# Response of an interference-narrowed predissociated level

## Question

Two bound vibronic levels $|1\rangle$ and $|2\rangle$, of the same symmetry and the same total angular momentum $J$, interact with each other and with one dissociation continuum. They form a model of two $3p$ Rydberg $^3\Pi_u$ levels of O₂ coupled to a valence continuum of that symmetry. All molecular parameters are assumed, and the results belong to the model. Energies and widths are given as wavenumbers.

The continuum states $|\varepsilon\rangle$ are real and energy-normalised. The couplings $g_i=\sqrt{2\pi}\,\langle i|H|\varepsilon\rangle$ are independent of energy, and the continuum is taken to extend without bound on both sides of the levels. Constant shifts are included in the level energies $E_i$ and in the real interaction $V=H_{12}$. There is no other decay. The bound amplitudes then evolve under

$$H_{\rm eff}=\begin{pmatrix}E_1-\frac{i}{2}\Gamma_1 & V-\frac{i}{2}g_1g_2\\ V-\frac{i}{2}g_1g_2 & E_2-\frac{i}{2}\Gamma_2\end{pmatrix},\qquad \Gamma_i=g_i^2. \tag{1}$$

The phases of the two levels are chosen so that $g_1,g_2>0$, which fixes the sign of $V$. An eigenvalue $\lambda=E-i\gamma/2$ describes a state of full width $\gamma$ and lifetime $\tau=1/(2\pi c\gamma)$. Write $\Delta=E_1-E_2$, $\Gamma=\Gamma_1+\Gamma_2$ and $G=g_1g_2$. Assume $\Gamma_1$ = 40 cm⁻¹, $\Gamma_2$ = 10 cm⁻¹ and $V$ = 20 cm⁻¹.

**(a)** Find the spacing $\Delta_0$ at which one eigenstate has zero width, and the width of the other. This is the reference case. Obtain the narrow width $\gamma_n$ and the broad width $\gamma_b$ at any spacing.

**(b)** For each change below, made from the reference case, predict the sign and size of the response by reasoning, then calculate it.

1. The spacing is changed by $\delta$ = ±10 cm⁻¹.
2. $J$ is raised or lowered by one. Assume $E_i=T_i+B_iJ(J+1)$ with $B_1-B_2$ = 0.05 cm⁻¹, couplings independent of $J$, and term values $T_i$ that put the reference case at $J_0$ = 10.
3. The sign of $V$ is reversed.
4. $\Gamma_1$ alone is multiplied by $1+\eta$, with $\eta$ = ±0.1.
5. Both $\Gamma_i$ are multiplied by $s$ = 0.5, 2 or 10. Treat also the detuned pair of change 1 with $\delta>0$.
6. A second continuum, orthogonal to the first and not coupled to it, adds an assumed width $\Gamma'$ = 2 cm⁻¹ to level 1 alone or to level 2 alone.

## Solution to (a)

### The state of zero width

Write $H_{\rm eff}=H_0-\frac{i}{2}\mathbf g\mathbf g^{T}$, with $H_0$ real and symmetric and $\mathbf g=(g_1,g_2)^T$. For a normalised eigenvector $\mathbf u$, the imaginary part of $\mathbf u^\dagger H_{\rm eff}\mathbf u$ gives its width, and the trace gives the sum of the widths:

$$\gamma=|g_1u_1+g_2u_2|^2,\qquad \gamma_n+\gamma_b=\Gamma. \tag{2}$$

A width cannot be negative, and it vanishes when the two dissociation amplitudes cancel. Introduce a bright combination, parallel to $\mathbf g$, and a dark one, for which they cancel:

$$|b\rangle=\frac{g_1|1\rangle+g_2|2\rangle}{\sqrt\Gamma},\qquad |d\rangle=\frac{g_2|1\rangle-g_1|2\rangle}{\sqrt\Gamma}.$$

In this basis

$$H_{\rm eff}=\begin{pmatrix}E_b-\frac{i}{2}\Gamma & W\\ W& E_d\end{pmatrix},$$

where $E_b+E_d=E_1+E_2$ and

$$W=\frac{G\Delta-V(\Gamma_1-\Gamma_2)}{\Gamma},\qquad D\equiv E_b-E_d=\frac{(\Gamma_1-\Gamma_2)\Delta+4VG}{\Gamma}. \tag{3}$$

By Eq. (2) a state of zero width must be $|d\rangle$, and $|d\rangle$ is an eigenvector if and only if $W=0$. The required spacing is therefore

$$\boxed{\;\Delta_0=\frac{V(\Gamma_1-\Gamma_2)}{g_1g_2},\qquad \gamma_n=0,\qquad \gamma_b=\Gamma_1+\Gamma_2\;} \tag{4}$$

At this spacing the bright state lies $D_0=V\Gamma/G$ above the dark one. For the model, $\Delta_0$ = 30 cm⁻¹ and $D_0$ = 50 cm⁻¹. The bright state has a width of 50 cm⁻¹ and a lifetime of 0.106 ps.

### Widths at any spacing

A symmetric $2\times2$ matrix $M$ has the eigenvalues

$$\lambda_\pm=\tfrac12(M_{11}+M_{22})\pm\tfrac12\sqrt{(M_{11}-M_{22})^2+4M_{12}^2}. \tag{5}$$

In the bright–dark basis the square root is $x+iy=\sqrt{(D-i\Gamma/2)^2+4W^2}$. Squaring gives $x^2-y^2=A$ and $2xy=-D\Gamma$, with $A=D^2+4W^2-\Gamma^2/4$. The widths are $\Gamma/2\mp|y|$:

$$\gamma_{n,b}=\frac\Gamma2\mp\sqrt{\frac{\sqrt{A^2+D^2\Gamma^2}-A}{2}}. \tag{6}$$

Choose the root with $y<0$, so that $\lambda_+$ is the broad state. Then $x$ has the sign of $D$: the broad state lies above the narrow one for $D>0$ and below it for $D<0$.

For $D\ne0$, eliminating $x$ and inserting $|y|=\Gamma/2-\gamma_n$ gives

$$\gamma_n(\Gamma-\gamma_n)\left[1+\frac{4D^2}{(\Gamma-2\gamma_n)^2}\right]=4W^2. \tag{7}$$

The left side increases with $\gamma_n$ for $0\le\gamma_n<\Gamma/2$, and it increases with $|D|$. At fixed $\Gamma$, therefore, **a larger $|W|$ at the same nonzero $D$ broadens the narrow state, and a larger $|D|$ at the same nonzero $W$ narrows it**. To lowest order in $W$,

$$\gamma_n\approx\frac{W^2\,\Gamma}{D^2+\Gamma^2/4}. \tag{8}$$

This is the bright width $\Gamma$ times the squared modulus of the bright admixture $-W/(D-i\Gamma/2)$.

## Solution to (b)

### 1. Spacing changed

**Reasoning.** For $\Delta=\Delta_0+\delta$, Eq. (3) becomes

$$W=\frac{G}{\Gamma}\,\delta,\qquad D=D_0+\frac{\Gamma_1-\Gamma_2}{\Gamma}\,\delta .$$

Either sign of $\delta$ makes $W$ nonzero, so $\gamma_n$ rises and $\gamma_b$ falls by the same amount. To lowest order in $\delta$, Eq. (8) gives

$$\gamma_n\approx\kappa\,\delta^2,\qquad \kappa=\frac{\Gamma_1\Gamma_2}{\Gamma\,(D_0^2+\Gamma^2/4)}. \tag{9}$$

With $\kappa$ = 0.00256 cm, the estimate is 0.256 cm⁻¹ for both signs. The two cases have the same $|W|$, but since $\Gamma_1>\Gamma_2$ and $D_0>0$, the negative $\delta$ has the smaller $|D|$. It must give the larger width.

**Calculation.** Equation (6) gives:

| $\delta$ (cm⁻¹) | $W$ (cm⁻¹) | $D$ (cm⁻¹) | $\gamma_n$ (cm⁻¹) | $\gamma_b$ (cm⁻¹) | $\tau_n$ (ps) |
|---|---|---|---|---|---|
| +10 | 4 | 56 | 0.211 | 49.79 | 25.2 |
| −10 | −4 | 44 | 0.308 | 49.69 | 17.2 |

The two narrow widths lie on either side of the estimate, in the predicted order.

The detuning $\delta$ is varied continuously in the figure, which compares the exact narrow width with the estimate $\kappa\delta^2$ at fixed $\Gamma_1$ = 40 cm⁻¹, $\Gamma_2$ = 10 cm⁻¹ and $V$ = 20 cm⁻¹. Both vanish at the spacing $\Delta_0$ = 30 cm⁻¹ and agree close to it. Farther out, the exact width rises above the parabola for $\delta<0$, where $|D|$ is reduced, and stays below it for $\delta>0$, where $|D|$ is increased.

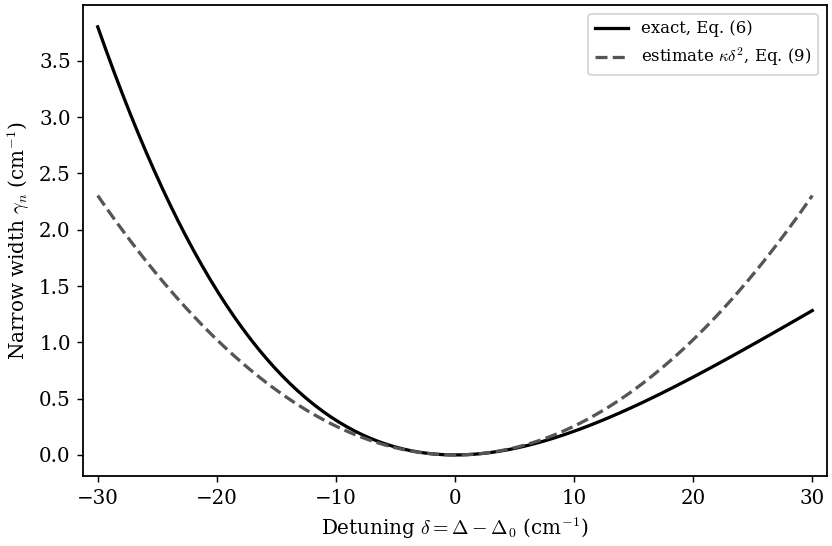

### 2. Rotational quantum number changed

**Reasoning.** Rotation detunes the pair by

$$\delta=(B_1-B_2)\,[J(J+1)-J_0(J_0+1)].$$

The step up gives $\delta=2(B_1-B_2)(J_0+1)$, and the step down gives $\delta=-2(B_1-B_2)J_0$. Both neighbours of $J_0$ therefore predissociate. The upward step is the longer one, and Eq. (9) predicts a ratio of upper to lower width of $[(J_0+1)/J_0]^2$ = 1.21. The asymmetry found in change 1 favours the negative detuning and should reduce this ratio.

**Calculation.**

| $J$ | $\delta$ (cm⁻¹) | Estimate, Eq. (9) (cm⁻¹) | $\gamma_n$, Eq. (6) (cm⁻¹) | $\tau_n$ (ns) |
|---|---|---|---|---|
| $J_0+1$ | 1.10 | 0.00310 | 0.00303 | 1.75 |
| $J_0-1$ | −1 | 0.00256 | 0.00261 | 2.03 |

The ratio is 1.16. Along the rotational ladder the narrow width passes through zero at $J_0$, with the larger width on the side of higher $J$.

### 3. Sign of the interaction reversed

**Reasoning.** In the reference case $|d\rangle$ is the lower eigenvector of $H_0$ and $|b\rangle$ the upper. Reversing $V$ leaves the eigenvalues of $H_0$ unchanged and reverses the sign of the $|2\rangle$ component of each eigenvector. The lower one becomes $(g_2,g_1)/\sqrt\Gamma$, whose dissociation amplitudes add. The upper one becomes $(g_1,-g_2)/\sqrt\Gamma$, whose amplitudes partly cancel. To first order in the decay term of $H_{\rm eff}$, Eq. (2) gives

$$\gamma_{\rm lower}\approx\frac{4\Gamma_1\Gamma_2}{\Gamma},\qquad \gamma_{\rm upper}\approx\frac{(\Gamma_1-\Gamma_2)^2}{\Gamma}.$$

These estimates are 32 and 18 cm⁻¹. The lower state, which was stable, should become the broader of the two.

**Calculation.** Equation (3), with $-V$ in place of $V$ and the spacing unchanged, gives $W$ = 24 cm⁻¹ and $D$ = −14 cm⁻¹. From Eq. (6), $\gamma_n$ = 17.0 cm⁻¹ and $\gamma_b$ = 33.0 cm⁻¹. Since $D<0$, the broad state is now the lower one, as predicted. Both widths lie between $\Gamma_2$ and $\Gamma_1$, so the interaction now draws them together. By Eq. (4), the state of zero width has moved to the spacing $-\Delta_0$.

### 4. One coupling changed

**Reasoning.** With $r=g_1/g_2$, one has $\Delta_0=V(r-1/r)$ and $D_0=V(r+1/r)$. To first order in $\eta$, the ratio $r$ changes by $r\eta/2$, so the spacing needed for zero width moves by

$$V\left(r+\frac1r\right)\frac{\eta}{2}=\frac{D_0\,\eta}{2}.$$

The actual spacing stays fixed, so the pair is detuned by $\delta\approx-D_0\eta/2$. Equation (9) predicts $\gamma_n\approx\kappa D_0^2\eta^2/4$ = 0.0160 cm⁻¹ for either sign. Weakening the coupling of level 1 thus makes the stable state decay, as does strengthening it. The broad width responds in first order, by $\eta\Gamma_1$, because of the sum rule in Eq. (2).

**Calculation.** Equations (3), (4) and (6), with the new $\Gamma_1$, $\Gamma$ and $G$, give the following values, all in cm⁻¹.

| $\eta$ | Spacing for zero width | $W$ | $\gamma_n$ | $\gamma_b$ |
|---|---|---|---|---|
| +0.1 | 32.4 | −0.939 | 0.0148 | 53.99 |
| −0.1 | 27.4 | 1.07 | 0.0174 | 45.98 |

The estimate lies between the two narrow widths. Moving the spacing to the value in the second column restores zero width.

### 5. Both couplings changed in proportion

**Reasoning.** The factor $s$ multiplies $\Gamma_1$, $\Gamma_2$, $\Gamma$ and $G$ alike. It cancels from $W$, $D$ and $\Delta_0$. In the reference case the narrow width therefore **stays zero for every $s$**, and the broad width becomes $s\Gamma$, where $\Gamma$ keeps its original value.

For the detuned pair, $W$ and $D$ keep their values from change 1, and Eq. (8) becomes

$$\gamma_n\approx\frac{W^2\,s\Gamma}{D^2+s^2\Gamma^2/4}=\frac{W^2}{|D|}\,\frac{2t}{1+t^2},\qquad t=\frac{s}{s_*},\quad s_*=\frac{2|D|}{\Gamma}. \tag{10}$$

For $s\ll s_*$ the bright admixture is fixed by $D$, and the width grows in proportion to $s$. For $s\gg s_*$ the weight of the admixture falls as $1/s^2$ while the bright width grows as $s$, so $\gamma_n$ falls as $4W^2/(s\Gamma)$. Equation (10) has its maximum, $W^2/|D|$ = 0.286 cm⁻¹, at $s_*$ = 2.24. It takes equal values at $s$ and $s_*^2/s$.

**Calculation.** For the detuned pair, with $s\Gamma$ in place of $\Gamma$ in Eq. (6):

| $s$ | Estimate, Eq. (10) (cm⁻¹) | $\gamma_n$ (cm⁻¹) | $\gamma_b$ (cm⁻¹) |
|---|---|---|---|
| 0.5 | 0.121 | 0.120 | 24.9 |
| 1 | 0.213 | 0.211 | 49.8 |
| 2 | 0.284 | 0.283 | 99.7 |
| 10 | 0.122 | 0.122 | 499.9 |

The sign of the response depends on the size of the change. The factor 2 broadens the narrow state, whereas the factor 10 leaves it narrower than at $s=1$. The first and last rows have nearly equal narrow widths, because the product of their factors is close to $s_*^2$.

### 6. A second continuum opened

**Reasoning.** A continuum coupled to level $k$ alone adds $-\frac{i}{2}\Gamma'|k\rangle\langle k|$ to $H_{\rm eff}$. The first relation in Eq. (2) becomes

$$\gamma=|g_1u_1+g_2u_2|^2+\Gamma'|u_k|^2. \tag{11}$$

The new term has no second amplitude to cancel it. In the reference case $H_{\rm eff}$ is diagonal in the bright–dark basis, so first-order perturbation theory in $\Gamma'$ gives

$$\gamma_n\approx\Gamma'\,|\langle k|d\rangle|^2=\Gamma'\,\frac{\Gamma_j}{\Gamma},$$

where $j$ denotes the other level. This response is linear, whereas the response to detuning is quadratic. The dark state has its larger weight on the narrower level 2, so a channel acting there should be more effective by the factor $\Gamma_1/\Gamma_2$ = 4.

Retuning cannot remove this width. Equation (11) is a quadratic form in the normalised vector $\mathbf u$, and its matrix has trace $\Gamma+\Gamma'$ and determinant $\Gamma'\Gamma_j>0$. For any $\Delta$ and $V$, the width is at least the smaller eigenvalue of that matrix,

$$\gamma_{\min}=\tfrac12\left[\Gamma+\Gamma'-\sqrt{(\Gamma+\Gamma')^2-4\Gamma'\Gamma_j}\right]>0 .$$

**Calculation.** Apply Eq. (5) to the matrix (1), with $\Gamma'$ added to $\Gamma_k$ on the diagonal and the off-diagonal element unchanged. All entries are in cm⁻¹.

| Level $k$ | First-order estimate | $\gamma_n$ | $\gamma_{\min}$ |
|---|---|---|---|
| 1 | 0.400 | 0.397 | 0.388 |
| 2 | 1.600 | 1.597 | 1.587 |

The two narrow widths stand in the ratio 4.02, and the lifetimes are 13.4 ps and 3.32 ps. Both widths exceed the estimate $\kappa\Gamma'^2$ = 0.0102 cm⁻¹ for a detuning of the same size as $\Gamma'$. No adjustment of the spacing or of the interaction can lower them by more than 2.5% and 0.66%, respectively.